# Appendix: Compensation of channelling dips at depth

## A wrong attempt

The three steps below lead to a wrong answer. Boron ions of energy $E_0$ = 500 keV fall on Si ⟨100⟩, uniformly in solid angle over a cone of half-angle $\psi_m$ = 10°. Let $\chi(\psi,z)$ be the close-encounter yield at depth $z$ and incidence angle $\psi$ to the axis, divided by the random yield. The latter belongs to a structureless target of equal density, crossed on straight paths, for the same direction and depth. Let $\chi_0(\psi)$ be this ratio for elastic motion. The dip volume $V_d$ and shoulder volume $V_s$ are the integrals of $|\chi-1|$ over the directions with $\chi<1$ and $\chi>1$, respectively.

1. For elastic motion in a static lattice, Liouville's theorem gives $\int(\chi_0-1)\,d\Omega=0$.
2. The yield is flux times cross-section $\sigma$. Stopping lowers the energy in crystal and random target alike, so $\sigma$ cancels and $\chi=\chi_0$ at every depth.
3. Hence, **wrongly**, $V_s/V_d=1$ at $z$ = 200 nm, and the cone average of $\chi$ is 1.

## The symptom

The argument never uses the form of $\sigma(E)$, so it would have to hold for a reaction whose threshold lies just above the highest energy left to the random ions at depth $z$. The random yield is then zero, and step 2 makes the crystal yield zero too. Yet if ions on the flank of the dip lose less energy and still reach atoms, they react. The two direction-averaged yields then differ.

## The faulty line

Step 2 ignores the dependence of energy loss on direction. Suppose that ions of one incidence direction share one energy $E(\psi,z)$, that random ions have energy $E_r$, and that stopping leaves the flux ratio $\chi_0$ unchanged. Then

$$\chi=\chi_0\,\frac{\sigma(E)}{\sigma(E_r)},\tag{1}$$

$$\int(\chi-1)\,d\Omega=\int(\chi_0-1)\,d\Omega+\int\chi_0\left[\frac{\sigma(E)}{\sigma(E_r)}-1\right]d\Omega.\tag{2}$$

Step 2 discards the last integral.

## The mended derivation

**Elastic term.** Let classical, nonrelativistic ions of mass $M$ illuminate a static crystal uniformly from all directions, and let each trajectory arriving at an atom come from this beam. Liouville's theorem fixes the phase-space density at $f=f_0\,\delta(p^2/2M+U-E_0)$, with $p$ the momentum and $f_0$ a constant. Here $U$ is the potential energy due to the other atoms, taken as constant across the struck atom, whose own field is contained in $\sigma$. The flux is

$$\int\frac{p}{M}\,f\,d^3p=8\pi Mf_0\,(E_0-U).$$

The random target has $U=0$, so for smooth $\sigma$ the average of $\chi_0$ over all directions is

$$\left(1-\frac{U}{E_0}\right)\frac{\sigma(E_0-U)}{\sigma(E_0)}=1+O(U/E_0).$$

We take non-overlapping atomic potentials, so that $U=0$ and the first integral on the right of (2) vanishes.

**Energy-loss term.** A model crystal stands for Si ⟨100⟩, and the results below are the model's. Its assumed elastic profile is

$$\chi_0=1-g,\qquad g=(1-u)\,\mathrm e^{-u},\qquad u=\psi^2/\psi_c^2,$$

with an assumed width $\psi_c$ = 1.5°. We use the small-angle limit: path length equals depth, $d\Omega=\pi\psi_c^2\,du$, and $u$ runs to infinity. Volumes are given in units of $\pi\psi_c^2$. The elastic dip ($u<1$) and shoulder ($u>1$) both have volume $1/\mathrm e$, so $\int_0^\infty g\,du=0$: the profile compensates around this one axis.

Take an assumed energy-independent random stopping power $S_0$ = 0.5 keV/nm, of which an assumed share $a$ = 0.5 scales with the close-encounter flux. Then $S=S_0(1-a+a\chi_0)$ and

$$E_r=E_0-S_0z,\qquad E=E_r(1+bg),\qquad b=\frac{aS_0z}{E_r}.$$

For the Rutherford law $\sigma\propto E^{-2}$, equation (1) becomes

$$\chi=\frac{1-g}{(1+bg)^2}.\tag{3}$$

We restrict the depth to $0<b\le1$. Since $-\mathrm e^{-2}\le g\le1$, the energy stays positive, and $\chi$ still crosses 1 at $u=1$. Separating the term linear in $g$ gives

$$\chi-1=-(1+2b)\,g+\frac{b\,g^2\,[2+3b+b(1+2b)g]}{(1+bg)^2}.$$

The linear term integrates to zero, leaving

$$D\equiv V_s-V_d=b\int_0^\infty\frac{g^2\,[2+3b+b(1+2b)g]}{(1+bg)^2}\,du.\tag{4}$$

The bracket exceeds 2 in the stated range, so $D>0$. The shoulder overcompensates because the directions with more close encounters also have lower energy and hence larger $\sigma$. With $\int_0^\infty g^2\,du=1/4$,

$$D=\frac b2+O(b^2),\qquad \frac{V_s}{V_d}=1+\frac{\mathrm e\,b}{2}+O(b^2).$$

## Size of the error

Integrating (3) numerically gives the following volumes.

| $z$ (nm) | $E_r$ (keV) | $b$ | $V_d$ | $V_s$ | $V_s/V_d$ |
|---|---|---|---|---|---|
| 0 | 500 | 0 | 0.368 | 0.368 | 1 |
| 100 | 450 | 0.056 | 0.384 | 0.413 | 1.07 |
| 200 | 400 | 0.125 | 0.403 | 0.470 | 1.17 |
| 300 | 350 | 0.214 | 0.425 | 0.545 | 1.28 |

At 200 nm, where step 3 claimed equality, the shoulder exceeds the dip by 17%, with $D$ = 0.0671. Spread over the cone's solid angle $2\pi(1-\cos\psi_m)$, this surplus gives

$$\langle\chi\rangle-1=\frac{\psi_c^2\,D}{2(1-\cos\psi_m)},$$

which amounts to 0.15%. Under the premises of (1), compensation is restored when the last integral in (2) vanishes, as it does at the surface, for direction-independent stopping ($a=0$), or for an energy-independent cross-section.

The plot below shows the yield (3) at the four tabulated depths, for $E_0$ = 500 keV, $S_0$ = 0.5 keV/nm and $a$ = 0.5, drawn against $u$ so that the areas between each curve and the line $\chi=1$ are $V_d$ (for $u<1$) and $V_s$ (for $u>1$). At the surface the two areas are equal, and step 2 would keep this profile at every depth. Instead the flank of the dip sinks and the shoulder rises while the crossing stays at $u=1$, and the shoulder gains more area than the dip.

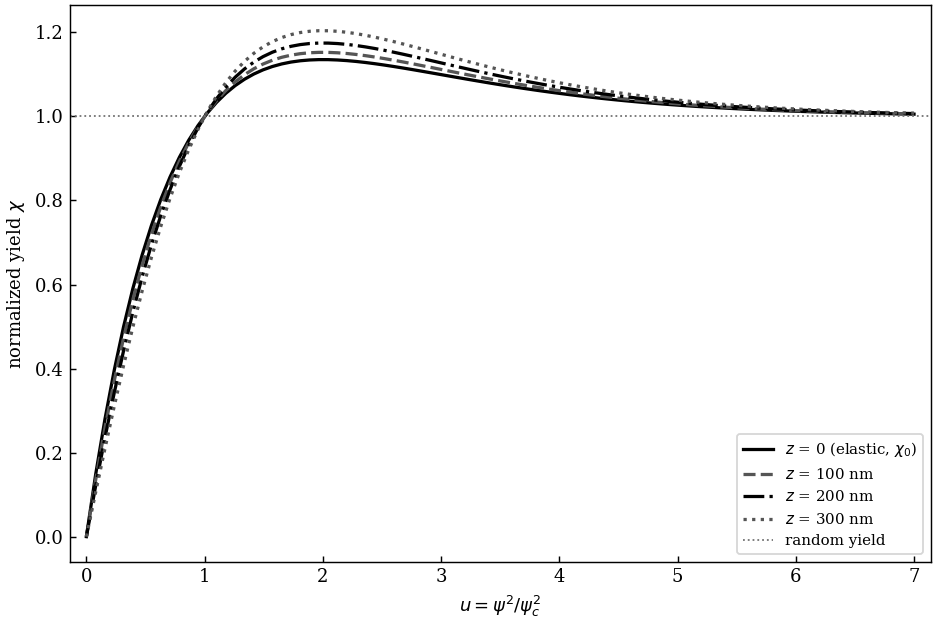

